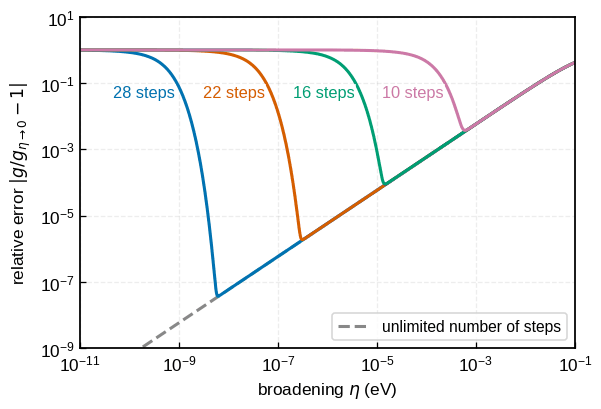

**Exercise.** The surface Green function $g$ of a model lead, a half-infinite chain with one orbital per layer, is computed by repeated doubling: after $m$ steps the chain has $2^m$ layers. The electron wave turns by 60° per layer, and a broadening $\eta$ damps it. You can afford 20 steps. Which $\eta$ gives the smallest relative error, and how large is that error?

**Solution.** The best $\eta$ for each $m$ lies at the sharp minimum of its curve. To its right, all curves share a straight line: the error caused by broadening, proportional to $\eta$. To its left, an echo from the chain's far end survives.

At 60° per layer, the echo returns with one phase for all even $m$ and another for odd $m$. All four curves have even $m$, so count in pairs of steps.

The green minimum lies near $9\times10^{-5}$, the orange one near $2\times10^{-6}$. Three pairs gain a factor of 45, or $45^{1/3}\approx3.6$ per pair. Twenty steps are two pairs beyond green:

$$9\times10^{-5}/3.6^2\approx7\times10^{-6}$$

Follow the shared line down to this error and read $\eta\approx1.2\times10^{-6}$ eV below it.

Why 3.6 and not 4? The echo fades as $e^{-\text{const}\cdot\eta 2^m}$. Quartering $\eta$ for each pair would keep the echo fixed, but a smaller total error needs a weaker echo, so $\eta$ must fall by slightly less.